# Dephasing-limited quantum diffusion in a narrow band

## Premises

I want the hopping rate and the diffusion coefficient of a light particle that tunnels between interstitial sites while a thermal bath shakes the site energies. I start from five premises.

1. **One level per site.** The sites $|n\rangle$ form a simple cubic lattice of spacing $d$. With the sum running over nearest-neighbour bonds,
$$H=-J\sum_{\langle mn\rangle}\big(|m\rangle\langle n|+|n\rangle\langle m|\big)+\sum_n E_n|n\rangle\langle n| .$$
The amplitude $J>0$ includes any dressing by the fast response of the bath, and I treat it as a given constant. For equal $E_n$ the band is $-2J\sum_i\cos k_id$, of width $12J$. The static shift between two neighbours is $\xi=E_1-E_2$, labelled so that $\xi\ge0$.

2. **Diagonal coupling.** The bath adds a fluctuating energy $V_n(t)$ to site $n$. Its thermal mean is counted in $E_n$, so $\langle V_n\rangle=0$.

3. **Weak coupling.** I keep the second cumulant of the fluctuations. That is, I treat the $V_n$ as stationary Gaussian noise with the symmetrised correlation functions of the unperturbed bath.

4. **Short memory.** The correlation time $\tau_c$ of the noise is much shorter than $\hbar/12J$, $\hbar/\xi$ and the dephasing times derived below.

5. **Narrow band.** Both $12J$ and $\xi$ are much smaller than $k_BT$. I work to zeroth order in these ratios, so forward and backward hops have equal rates.

Throughout, $\operatorname{sinc}x=\sin x/x$, and $\Omega$ is the decay rate of an off-diagonal element of the density matrix $\rho$, not of its squared modulus.

## The dephasing rate

I first set $J=0$ and follow the coherence $\rho_{12}$ between two neighbours. It responds to the difference $V=V_1-V_2$:

$$\rho_{12}(t)=\rho_{12}(0)\,e^{-i\xi t/\hbar}\Big\langle\exp\Big[-\frac{i}{\hbar}\int_0^tV(t')\,dt'\Big]\Big\rangle .$$

A Gaussian phase $\phi$ of zero mean obeys $\langle e^{-i\phi}\rangle=e^{-\langle\phi^2\rangle/2}$. With the even correlation function $C(t)=\tfrac12\langle V(t)V(0)+V(0)V(t)\rangle$, the exponent is

$$\frac{\langle\phi^2\rangle}{2}=\frac1{\hbar^2}\int_0^t(t-s)\,C(s)\,ds .$$

Its time derivative is $\hbar^{-2}\int_0^tC(s)\,ds$, which becomes constant for $t\gg\tau_c$. The coherence then decays exponentially at the rate

$$\Omega=\frac1{2\hbar^2}\int_{-\infty}^{\infty}\langle V(t)V(0)\rangle\,dt . \tag{1}$$

I have dropped the symmetrisation because, by stationarity, the two operator orders turn into each other under $t\to-t$ and have the same integral. Thus $\Omega$ measures the zero-frequency noise of the energy difference. Any other pair of sites has a rate $\Omega_{mn}=\Omega_{nm}$ of the same form, and $\Omega_{nn}=0$.

Now I restore $J$. Premise 4 lets me choose a time step much longer than $\tau_c$ and much shorter than every time scale of $\rho$. Within such a step tunnelling and dephasing act to first order and therefore add, and the noise in successive steps is independent. The averaged density matrix obeys

$$\dot\rho_{mn}=-\frac i\hbar[H,\rho]_{mn}-\Omega_{mn}\,\rho_{mn}. \tag{2}$$

## The hopping rate for one pair of sites

For an isolated pair I put $H_{11}=\xi/2$, $H_{22}=-\xi/2$ and $H_{12}=H_{21}=-J$. Writing out the commutator in (2) gives

$$\dot\rho_{11}=-\dot\rho_{22}=\frac{2J}{\hbar}\operatorname{Im}\rho_{12},$$

$$\dot\rho_{12}=-\Big(\Omega+\frac{i\xi}{\hbar}\Big)\rho_{12}-\frac{iJ}{\hbar}(\rho_{11}-\rho_{22}).$$

Suppose the populations change little during the time $1/\Omega$. After that time the coherence has settled to the value at which the right side of the second equation vanishes:

$$\rho_{12}=-\frac{iJ\,(\rho_{11}-\rho_{22})}{\hbar\Omega+i\xi},\qquad \operatorname{Im}\rho_{12}=-\frac{J\hbar\Omega\,(\rho_{11}-\rho_{22})}{\hbar^2\Omega^2+\xi^2}.$$

Inserting this in the first equation yields a rate equation, $\dot\rho_{11}=-w\rho_{11}+w\rho_{22}$, with the rate for a hop in one direction

$$\boxed{\,w=\frac{2J^2\,\Omega}{\hbar^2\Omega^2+\xi^2}\,} \tag{3}$$

This is the Kagan–Klinger rate. The population difference decays at the rate $2w$, so my supposition was $2w\ll\Omega$. By (3) this is the condition $4J^2\ll\hbar^2\Omega^2+\xi^2$.

## The diffusion coefficient on the lattice

On the lattice I can solve for the mean square displacement without that supposition. I take equivalent sites, so that $\Omega_{mn}$ depends on the separation of the sites and equals $\Omega$ on every bond. For the static shifts I take a uniform gradient along a cube diagonal, $E_n=\xi(X_n+Y_n+Z_n)/d$. Every bond then has a shift of magnitude $\xi$.

Let $X$ be the position operator along one cube axis and $S$ the operator that moves the particle one site along that axis. Then $[X,S]=Sd$. Since $S$ commutes with the tunnelling term, $[H,S]=\xi S$. The velocity operator is

$$v=\frac i\hbar[H,X]=\frac{iJd}{\hbar}\,(S-S^\dagger).$$

By (2), the expectation value of an operator $O$ changes through $(i/\hbar)\langle[H,O]\rangle$ and through the damping of each element $O_{mn}$ at the rate $\Omega_{mn}$. The diagonal operators $X$ and $X^2$ are not damped. Defining $B=XS+SX$, I get

$$\frac{d\langle X\rangle}{dt}=\langle v\rangle,\qquad \frac{d\langle X^2\rangle}{dt}=\langle Xv+vX\rangle=-\frac{2Jd}{\hbar}\operatorname{Im}\langle B\rangle . \tag{4}$$

I start the particle on one site. The averages $\langle S\rangle$ and $\langle S^2\rangle$ each obey a homogeneous linear equation and start at zero, so they remain zero. In particular $\langle X\rangle$ stays constant.

The nonzero elements of $B$ join nearest neighbours, so $B$ is damped at the rate $\Omega$. Its commutator with $H$ is

$$\frac i\hbar[H,B]=vS+Sv+\frac{i\xi}{\hbar}B=\frac{2iJd}{\hbar}\,(S^2-1)+\frac{i\xi}{\hbar}B .$$

With $\langle S^2\rangle=0$ the equation for $\langle B\rangle$ closes:

$$\frac{d\langle B\rangle}{dt}=-\Big(\Omega-\frac{i\xi}{\hbar}\Big)\langle B\rangle-\frac{2iJd}{\hbar}.$$

For $t\gg1/\Omega$ its solution tends to $\langle B\rangle=-2iJd/(\hbar\Omega-i\xi)$. I insert this in (4) and define $D$ by $d\langle X^2\rangle/dt=2D$ at long times. The result is

$$\boxed{\,D=d^2w=\frac{2J^2d^2\,\Omega}{\hbar^2\Omega^2+\xi^2}\,} \tag{5}$$

It is the coefficient of a random walk with rate $w$ towards each of the six neighbours. For equivalent sites in this uniform gradient, and within premises 1–5, it holds for any ratio of $J$ to $\hbar\Omega$ or to $\xi$, because the derivation used neither ratio.

Its two limits are

$$D\simeq\frac{2J^2d^2}{\hbar^2\Omega}\quad(\xi\ll\hbar\Omega),\qquad D\simeq\frac{2J^2d^2\,\Omega}{\xi^2}\quad(\xi\gg\hbar\Omega). \tag{6}$$

In the first limit the coherence that carries the current builds up for a time $1/\Omega$, so more noise means slower diffusion. In the second the coherence oscillates at the frequency $\xi/\hbar$, and the net transport is proportional to its damping. The derivative $\partial D/\partial\Omega$ is proportional to $\xi^2-\hbar^2\Omega^2$, so the two branches meet in a maximum:

$$D_{\max}=\frac{J^2d^2}{\hbar\xi}\qquad\text{at}\qquad\hbar\Omega=\xi . \tag{7}$$

## Two-phonon dephasing

I model the host as an isotropic elastic solid of mass density $\rho_m$ and volume $\mathcal V$. Its longitudinal phonons have $\omega=cq$ up to a Debye cutoff $\omega_D$. The displacement amplitude of a mode is $(\hbar/2\rho_m\mathcal V\omega)^{1/2}$, and taking the divergence multiplies it by $q$. The dilatation is therefore

$$\varepsilon(\mathbf R)=i\sum_{\mathbf q}\Big(\frac{\hbar\omega}{2\rho_mc^2\mathcal V}\Big)^{1/2}\big(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf R}-b^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf R}\big).$$

The number of modes per volume in $d\omega$ is $\omega^2d\omega/2\pi^2c^3$, and the directional average of $e^{i\mathbf q\cdot\mathbf R}$ is $\operatorname{sinc}qR$. With the Bose occupation $N=1/(e^{\hbar\omega/k_BT}-1)$, the correlation function $G(R,t)=\langle\varepsilon(\mathbf R,t)\,\varepsilon(0,0)\rangle$ becomes

$$G(R,t)=\int_0^{\omega_D}d\omega\,A(\omega)\operatorname{sinc}\frac{\omega R}{c}\,\big[(N+1)e^{-i\omega t}+Ne^{i\omega t}\big],$$

where $A(\omega)=\hbar\omega^3/4\pi^2\rho_mc^5$.

A coupling linear in $\varepsilon$ has a noise spectrum proportional to $A(\omega)(2N+1)$. This vanishes as $\omega\to0$ and adds nothing to (1). I therefore take the quadratic coupling

$$V_n=g_n\big[\varepsilon(\mathbf R_n)^2-\langle\varepsilon^2\rangle\big],$$

where $g_n$ is an energy. For harmonic phonons Wick's theorem applies. There are two ways to pair the strains at time $t$ with those at time $0$, so

$$\langle V(t)V(0)\rangle=2\big[(g_1^2+g_2^2)\,G(0,t)^2-2g_1g_2\,G(d,t)^2\big].$$

In $G^2$, the terms that create or destroy two phonons oscillate at $\omega+\omega'$ and have no weight at zero frequency. The two cross terms describe the absorption of one phonon and the emission of another. On integration over time each gives $2\pi\delta(\omega-\omega')N(N+1)$, so

$$\int_{-\infty}^{\infty}G(R,t)^2\,dt=4\pi\int_0^{\omega_D}d\omega\,A^2\operatorname{sinc}^2\frac{\omega R}{c}\;N(N+1).$$

Putting this into (1) and using $g_1^2+g_2^2=(g_1-g_2)^2+2g_1g_2$, I find

$$\Omega=\frac{1}{4\pi^3\rho_m^2c^{10}}\int_0^{\omega_D}d\omega\,\omega^6N(N+1)\Big[(g_1-g_2)^2+2g_1g_2\Big(1-\operatorname{sinc}^2\frac{\omega d}{c}\Big)\Big]. \tag{8}$$

Two temperatures appear, $\Theta=\hbar\omega_D/k_B$ and $T_d=\hbar c/k_Bd$. When $T$ is far below both, I can extend the integral to infinity and use $1-\operatorname{sinc}^2y\simeq y^2/3$. With $x=\hbar\omega/k_BT$, the expansion $N(N+1)=\sum_{l\ge1}l\,e^{-lx}$ gives

$$\int_0^\infty x^nN(N+1)\,dx=n!\,\zeta(n).$$

This equals $16\pi^6/21$ for $n=6$ and $64\pi^8/15$ for $n=8$.

For **inequivalent sites**, $g_1\ne g_2$, the first term in the bracket of (8) dominates as $T\to0$:

$$\Omega_7=\frac{4\pi^3}{21}\,\frac{(g_1-g_2)^2}{\rho_m^2c^{10}}\Big(\frac{k_BT}{\hbar}\Big)^7. \tag{9}$$

For **equivalent sites**, $g_1=g_2=g$, that term vanishes and the second one remains:

$$\Omega_9=\frac{32\pi^5}{45}\,\frac{g^2d^2}{\rho_m^2c^{12}}\Big(\frac{k_BT}{\hbar}\Big)^9. \tag{10}$$

The two extra powers of $T$ come from the factor $(\omega d/c)^2$. A long wave shifts two equivalent sites almost equally, and a common shift drops out of $V$.

## Electronic dephasing

For a conducting host I take a spherical Fermi surface of radius $k_F$, with a constant density of states $\nu$ per spin and volume. The particle acts on the electrons through a contact potential of strength $V_0$. In terms of electron operators $a_{\mathbf k\sigma}$,

$$V=\sum_{\mathbf k\mathbf k'\sigma}M_{\mathbf k\mathbf k'}\,a^\dagger_{\mathbf k\sigma}a_{\mathbf k'\sigma},\qquad M_{\mathbf k\mathbf k'}=\frac{V_0}{\mathcal V}\big(e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R_1}-e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R_2}\big).$$

Averaging $|M|^2$ over both directions on the Fermi surface defines the dimensionless coupling

$$K=(\nu\mathcal V)^2\,\overline{|M|^2}=2\nu^2V_0^2\big[1-\operatorname{sinc}^2k_Fd\big].$$

I describe the superconductor by BCS theory with an isotropic gap $\Delta_s$. A state at energy $\eta$ from the Fermi level gives a quasiparticle of energy $E=(\eta^2+\Delta_s^2)^{1/2}$. Its occupation is $f=1/(e^{E/k_BT}+1)$, and its Bogoliubov amplitudes are $u_\pm=[(1\pm\eta/E)/2]^{1/2}$.

After the Bogoliubov transformation, $V$ contains terms that create or destroy two quasiparticles. These oscillate at frequencies of at least $2\Delta_s/\hbar$ and do not contribute to (1). The remaining terms scatter a quasiparticle with the amplitude $M_{\mathbf k\mathbf k'}(u_+u_+'-u_-u_-')$. The time integral in (1) supplies $2\pi\hbar\,\delta(E-E')$, which requires $\eta'=\pm\eta$.

For $\eta'=-\eta$ the two amplitudes are interchanged and the coherence factor is zero. For $\eta'=\eta$ its square is $\eta^2/E^2$. Each of the two branches, $\eta>0$ and $\eta<0$, has the density of states $\nu E/|\eta|$. Counting two spins and two branches,

$$\Omega=4\cdot\frac{2\pi\hbar}{2\hbar^2}\,K\int_{\Delta_s}^\infty dE\,\frac{E^2}{\eta^2}\,\frac{\eta^2}{E^2}\,f(1-f).$$

The coherence factor cancels the singular densities of states. Since $f(1-f)=-k_BT\,df/dE$, the integral is $k_BT f(\Delta_s)$, and

$$\hbar\Omega=\frac{4\pi K\,k_BT}{1+e^{\Delta_s/k_BT}}. \tag{11}$$

Setting $\Delta_s=0$ gives the normal-metal rate $\hbar\Omega=2\pi Kk_BT$. The thermal factors vary on the frequency scale $k_BT/\hbar$, so I take $\tau_c=\hbar/k_BT$. Premise 4 then requires $2\pi K\ll1$ in the normal state.

## Temperature laws

Independent baths have additive correlation functions, so their rates add in (1). When one of them dominates, (3) combined with (9)–(11) gives the following laws at fixed $J$, $\xi$ and $\Delta_s$. They require the condition of (3), which is $\hbar\Omega\gg2J$ in the column $\xi\ll\hbar\Omega$ and $\xi\gg2J$ in the column $\xi\gg\hbar\Omega$. For equivalent sites in the uniform gradient, (5) gives the same laws for $D$ without this condition.

| Bath | $w$ for $\xi\ll\hbar\Omega$ | $w$ for $\xi\gg\hbar\Omega$ |
|---|---|---|
| Phonons, equivalent sites, $T\ll\Theta,T_d$ | $T^{-9}$ | $T^{9}$ |
| Phonons, inequivalent sites, $T\ll\Theta$, first term of (8) dominant | $T^{-7}$ | $T^{7}$ |
| Normal electrons | $T^{-1}$ | $T$ |
| Superconductor, $k_BT\ll\Delta_s$ | $T^{-1}e^{\Delta_s/k_BT}$ | $T\,e^{-\Delta_s/k_BT}$ |

## Illustration: muonium in KCl

I use three compiled values for rock-salt KCl: the lattice constant $a$ = 6.29 Å at room temperature (Wikipedia), the elastic constant $C_{11}$ = 40.78 GPa (Oses 2018) and the band gap of 8.7 eV (Aguado 1998). I hold them fixed at all temperatures. At 60 K, the highest temperature I consider, the gap is 1680 times $k_BT$, so I leave out conduction electrons.

The cubic cell contains four formula units, with atomic masses of 39.098 amu and 35.453 amu. This gives $\rho_m$ = 1990 kg/m³. For the isotropic model I adopt the longitudinal speed along a cube axis, $c=(C_{11}/\rho_m)^{1/2}$ = 4530 m/s. One longitudinal acoustic mode per primitive cell fixes $\omega_D=c\,(24\pi^2)^{1/3}/a$, so that $\Theta$ = 340 K.

I assume that muonium sits at the centres of the small cubes formed by four K⁺ and four Cl⁻ ions. These centres form a simple cubic lattice with $d=a/2$ = 3.15 Å, which gives $T_d$ = 110 K. Neighbouring centres are mirror images in their shared face. The dilatation is unchanged by reflection, so $g_1=g_2=g$.

The remaining parameters are assumed: $J$ = 0.001 meV, $g$ = 1 eV and a uniform gradient along a cube diagonal, which gives every bond the static shift $\xi$ = 0.0001 meV. The results below are therefore those of this model. Since $J$ exceeds $\xi$, I rely on the lattice result (5). I compute $\Omega$ from the full integral (8) and compare it with the low-temperature form (10).

| $T$ (K) | $\Omega$ (s⁻¹) | $\Omega/\Omega_9$ | $\hbar\Omega/\xi$ | $D$ without shift (cm²/s) | $D$ with shift (cm²/s) |
|---|---|---|---|---|---|
| 5 | 40.6 | 0.976 | 2.67 × 10⁻⁷ | 113 | 8.02 × 10⁻¹² |
| 10 | 1.93 × 10⁴ | 0.908 | 1.27 × 10⁻⁴ | 0.236 | 3.82 × 10⁻⁹ |
| 20 | 7.60 × 10⁶ | 0.698 | 0.0500 | 6.01 × 10⁻⁴ | 1.50 × 10⁻⁶ |
| 40 | 1.32 × 10⁹ | 0.237 | 8.69 | 3.46 × 10⁻⁶ | 3.41 × 10⁻⁶ |
| 60 | 1.18 × 10¹⁰ | 0.0549 | 77.4 | 3.88 × 10⁻⁷ | 3.88 × 10⁻⁷ |

With $\tau_c=\hbar/k_BT$, premises 4 and 5 require $12J$, $\xi$ and $\hbar\Omega$ to be small against $k_BT$. The ratio $12J/k_BT$ is largest in the first row, at 0.028, and $\xi/k_BT$ is smaller still. The ratio $\hbar\Omega/k_BT$ is largest in the last row, at 0.0015.

Without the shift, $D$ falls from each row to the next as the crystal warms. With the shift it first rises. The mean logarithmic slope $\Delta\ln D/\Delta\ln T$ between 5 K and 10 K is 8.90, close to the limiting value 9. Between 40 K and 60 K the slope is −5.36. This is shallower than $-9$ because $T$ is no longer far below $T_d$ and $\Theta$, and $\Omega$ has dropped well below $\Omega_9$.

Solving $\hbar\Omega(T)=\xi$ with (8) places the maximum between these branches at $T$ = 29.2 K. There, by (7), the model muonium diffuses with $D_{\max}$ = 1.50 × 10⁻⁵ cm²/s.

Compared with the unshifted lattice, the lattice with $\xi$ = 0.0001 meV has a far smaller $D$ in the cold crystal and nearly the same $D$ well above 29.2 K, as the plot of (5) against $T$ shows for $J$ = 0.001 meV and $g$ = 1 eV. The third curve keeps the shift but replaces the full integral (8) by $\Omega_9$. Since this overestimates the dephasing, it reaches the same $D_{\max}$ at a lower temperature and then falls more steeply.

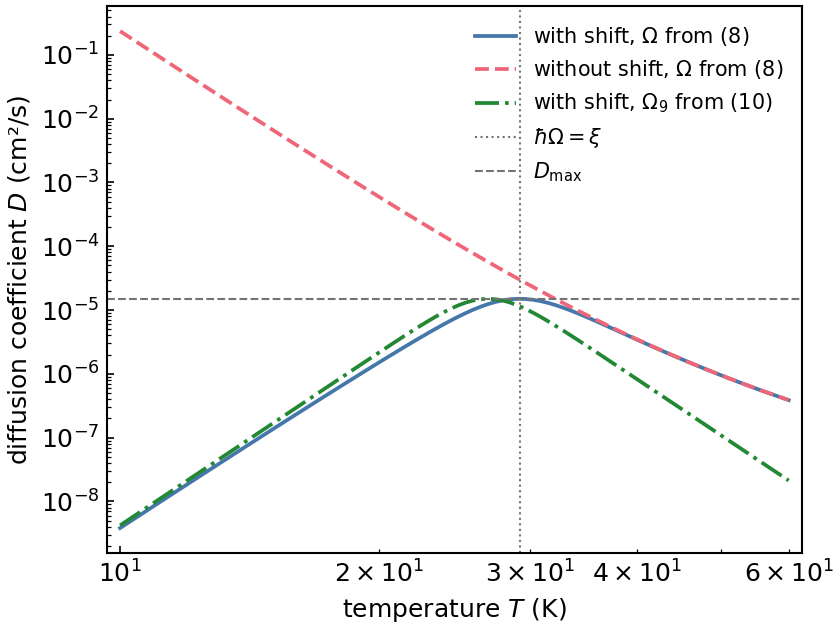

